# Delay-optimal number of stacked sheets

Dear colleague,

Each sheet you add to a nanosheet inverter lowers its channel resistance and adds capacitance to its output. With a series resistance that the sheets share, and a load that does not depend on them, these two effects fix a finite best stack. I derive its size below, first for a continuous sheet number and then for whole sheets, and finish with a short local wire.

## What I assume

Let the n-type and the p-type transistor of the inverter each contain $N$ sheets. The model rests on four premises.

1. Each conducting sheet is a linear resistor $r$, the same for every sheet in the stack. All sheets of one transistor join the same two nodes: the output and an inner source node.
2. A resistance $R_0$, independent of $N$, connects the inner source node to its rail. It stands for the contact and via path that all sheets share. The inner node carries no capacitance.
3. The output node carries a capacitance $C_L+Nc$ to constant potentials. Here $C_L$ is independent of $N$, and $c$ is what one more sheet in each transistor adds. The wire has no resistance, so it belongs to the output node.
4. The input switches abruptly at $t=0$. From then on one transistor conducts and the other carries no current. The two transistors have equal $r$ and equal $R_0$.

The quantities $r$, $R_0$, $c$ and $C_L$ are positive. A receiver at the far end of the wire fits into premise 3 in one of two ways. If its gate capacitance is fixed, it counts in $C_L$. If the receiver is built with the same $N$ as the driver, its gate capacitance per sheet counts in $c$.

## From the circuit to the delay

Take the falling edge, with the output voltage $V$ starting at the supply voltage $V_{DD}$. The $N$ sheets see the same voltage, so their conductances add to $N/r$ and their joint resistance is $r/N$. The inner node stores no charge, so the same current then flows through $R_0$. The total resistance and capacitance are therefore

$$R(N)=\frac{r}{N}+R_0,\qquad C(N)=C_L+Nc .$$

The current $V/R$ leaving the output node equals the rate at which its charge falls:

$$C\,\frac{dV}{dt}=-\frac{V}{R}.$$

Separating the variables and using $V(0)=V_{DD}$ gives

$$V(t)=V_{DD}\,e^{-t/\tau},\qquad \tau(N)=R(N)\,C(N).$$

I call $\tau$ the RC delay. The time to reach half the supply voltage follows from $e^{-t/\tau}=1/2$ and is $t_{50}=\tau\ln 2$. On the rising edge, $V_{DD}-V$ obeys the same equation with the same $R$ and $C$, so for an output starting at zero $t_{50}$ is the same. The factor $\ln 2$ does not contain $N$, so the stack that minimises $\tau$ also minimises $t_{50}$.

## The minimum

Multiply out the product:

$$\tau(N)=rc+R_0C_L+\frac{rC_L}{N}+R_0c\,N .$$

The first two terms do not depend on $N$. The third is the time the sheets need to drive the fixed load, and it falls with $N$. The fourth is the time the shared resistance needs to drive the capacitance of the sheets, and it rises with $N$.

Let $N$ be any positive real number for the moment. The two varying terms are positive, so each has a real square root, and completing the square gives

$$\frac{rC_L}{N}+R_0cN=\left(\sqrt{\frac{rC_L}{N}}-\sqrt{R_0cN}\right)^2+2\sqrt{rC_LR_0c}.$$

The last term is free of $N$ because $N$ cancels in the product of the two roots. The square is never negative, and it vanishes exactly when $rC_L/N=R_0cN$. This condition has one positive solution,

$$\boxed{N^*=\sqrt{\frac{rC_L}{R_0c}}}$$

which is therefore the unique global minimum. The delay there is

$$\tau_{\min}=rc+R_0C_L+2\sqrt{rc\,R_0C_L},$$

and this is a perfect square:

$$\boxed{\tau_{\min}=\left(\sqrt{rc}+\sqrt{R_0C_L}\right)^2}$$

Both $R_0$ and $c$ are needed for a finite optimum. If $R_0=0$, the delay is $rc+rC_L/N$, which falls with every added sheet and tends to $rc$. If $c=0$, it is $R_0C_L+rC_L/N$, which also falls with every added sheet and tends to $R_0C_L$.

## What balances at the optimum

You can read the same condition from two fractions. Differentiating $\ln\tau=\ln R+\ln C$ gives

$$\frac{d\ln\tau}{d\ln N}=-\frac{r/N}{R}+\frac{Nc}{C}.$$

The first fraction is the share of the total resistance that lies in the sheets. The second is the share of the total capacitance that the sheets bring. At the minimum the derivative vanishes, so the two shares are equal. If the resistance share is the larger one, the derivative is negative and a small increase of $N$ shortens the delay. If the capacitance share is the larger one, a small increase lengthens it.

The common share follows from one dimensionless number,

$$\rho=\sqrt{\frac{rc}{R_0C_L}} .$$

Inserting $N^*$ gives $r/N^*=\rho R_0$ and $N^*c=\rho C_L$. Hence $R(N^*)=(1+\rho)R_0$ and $C(N^*)=(1+\rho)C_L$, and both shares equal $\rho/(1+\rho)$. The product of the two totals is

$$\tau_{\min}=(1+\rho)^2R_0C_L,$$

which is the boxed delay written in terms of $\rho$.

## The cost of missing the optimum

Write $N=xN^*$. The varying terms become $\sqrt{rcR_0C_L}\,(1/x+x)$, and at the optimum they are $2\sqrt{rcR_0C_L}$. Their difference is the excess delay. Since $\sqrt{rcR_0C_L}=\rho R_0C_L$, dividing by $\tau_{\min}$ gives

$$\frac{\tau}{\tau_{\min}}-1=\frac{\rho}{(1+\rho)^2}\left(\sqrt{x}-\frac{1}{\sqrt{x}}\right)^2 .$$

The expression is unchanged when $x$ is replaced by $1/x$: half the optimal number costs as much as twice that number. From $(1-\rho)^2\ge 0$ follows $(1+\rho)^2\ge 4\rho$, so the prefactor is at most $1/4$. For $x=2$ or $x=1/2$ the squared bracket is $1/2$. A factor of two in either direction thus lengthens the delay by at most one eighth of $\tau_{\min}$, whatever the four parameters are.

## Whole sheets

A stack holds a whole number of sheets, so compare $N$ with $N+1$. The constant terms cancel, and

$$\tau(N+1)-\tau(N)=R_0c-\frac{rC_L}{N(N+1)}=R_0c\left[1-\frac{(N^*)^2}{N(N+1)}\right].$$

The product $N(N+1)$ grows with $N$, so the bracket grows too. Its sign can change once, from negative to positive. Adding sheets therefore pays until the bracket is no longer negative, which gives the rule:

> The best whole number $N_{\rm opt}$ is the smallest positive integer $N$ with $N(N+1)\ge (N^*)^2$.

If equality holds, $N$ and $N+1$ give the same delay, and the rule picks the smaller stack. If your process allows at most $M$ sheets and $M<N_{\rm opt}$, the best choice is $M$, because every step up to $N_{\rm opt}$ still lowers the delay.

The rule differs slightly from rounding $N^*$ to the nearest integer. The changeover from $N$ to $N+1$ lies at $N^*=\sqrt{N(N+1)}$, which is below $N+\tfrac12$ because $(N+\tfrac12)^2=N(N+1)+\tfrac14$. For $N^*$ between these two values, rounding gives $N$ while the faster stack has $N+1$ sheets.

Solved for the load, the rule says that $N$ sheets are the single best choice when

$$N(N-1)\,\frac{R_0c}{r}<C_L<N(N+1)\,\frac{R_0c}{r}.$$

## A short local wire

Let the inverter drive a local wire of 0.2 fF, and let this be the whole fixed load $C_L$. For the other parameters I take a model inverter with the assumed values $r=$ 10000 Ω per sheet, $R_0=$ 2000 Ω and $c=$ 0.1 fF per sheet. The receiver has the same $N$ as the driver, and its gate capacitance is contained in $c$. The results belong to this model.

The continuous optimum is

$$N^*=\sqrt{\frac{rC_L}{R_0c}}=\sqrt{10}=3.16,$$

with a delay $\tau_{\min}$ of 2.665 ps. For whole sheets, $R(N)$ and $C(N)$ give:

| $N$ | $R$ (Ω) | $C$ (fF) | $\tau$ (ps) |
|---|---|---|---|
| 1 | 1.200 × 10⁴ | 0.300 | 3.600 |
| 2 | 7000 | 0.400 | 2.800 |
| 3 | 5333 | 0.500 | 2.667 |
| 4 | 4500 | 0.600 | 2.700 |
| 5 | 4000 | 0.700 | 2.800 |

The rule selects three sheets, since $2\cdot3<(N^*)^2<3\cdot4$, and the table has its smallest delay there. This delay exceeds $\tau_{\min}$ by 0.066 %, and the corresponding time to half the supply voltage is 1.85 ps. With the other parameters held fixed, three sheets remain the single best choice for any wire between 0.120 fF and 0.240 fF.

The balance of the two varying terms, which fixes $N^*$, is plotted here for the model inverter with $r=$ 10000 Ω, $R_0=$ 2000 Ω, $c=$ 0.1 fF and $C_L=$ 0.2 fF. The falling term $rC_L/N$ and the rising term $R_0cN$ cross at $N^*$, and the delay $\tau$ has its minimum at the same place. The curve is steep for small stacks and flat around the minimum, so the whole-sheet delays for two to five sheets lie close together.

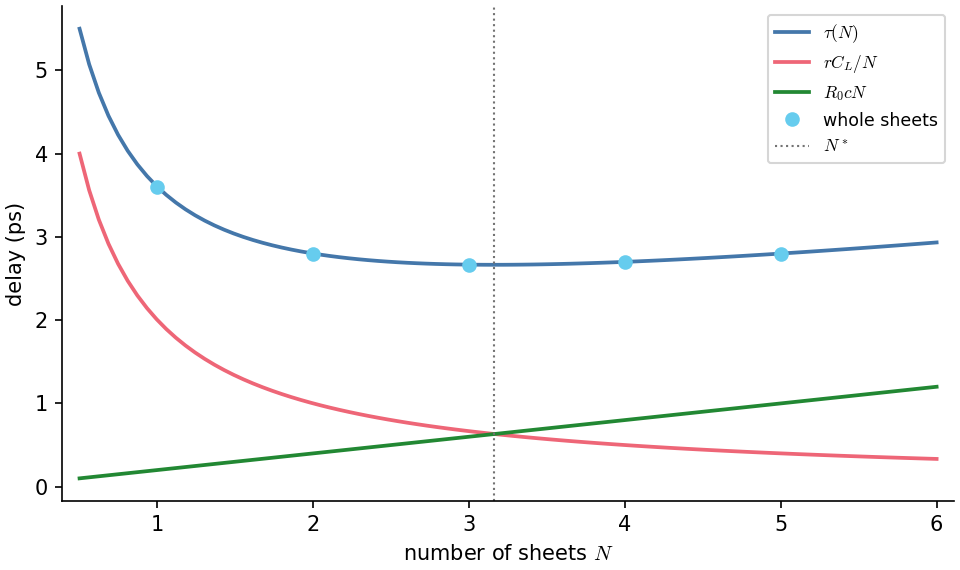

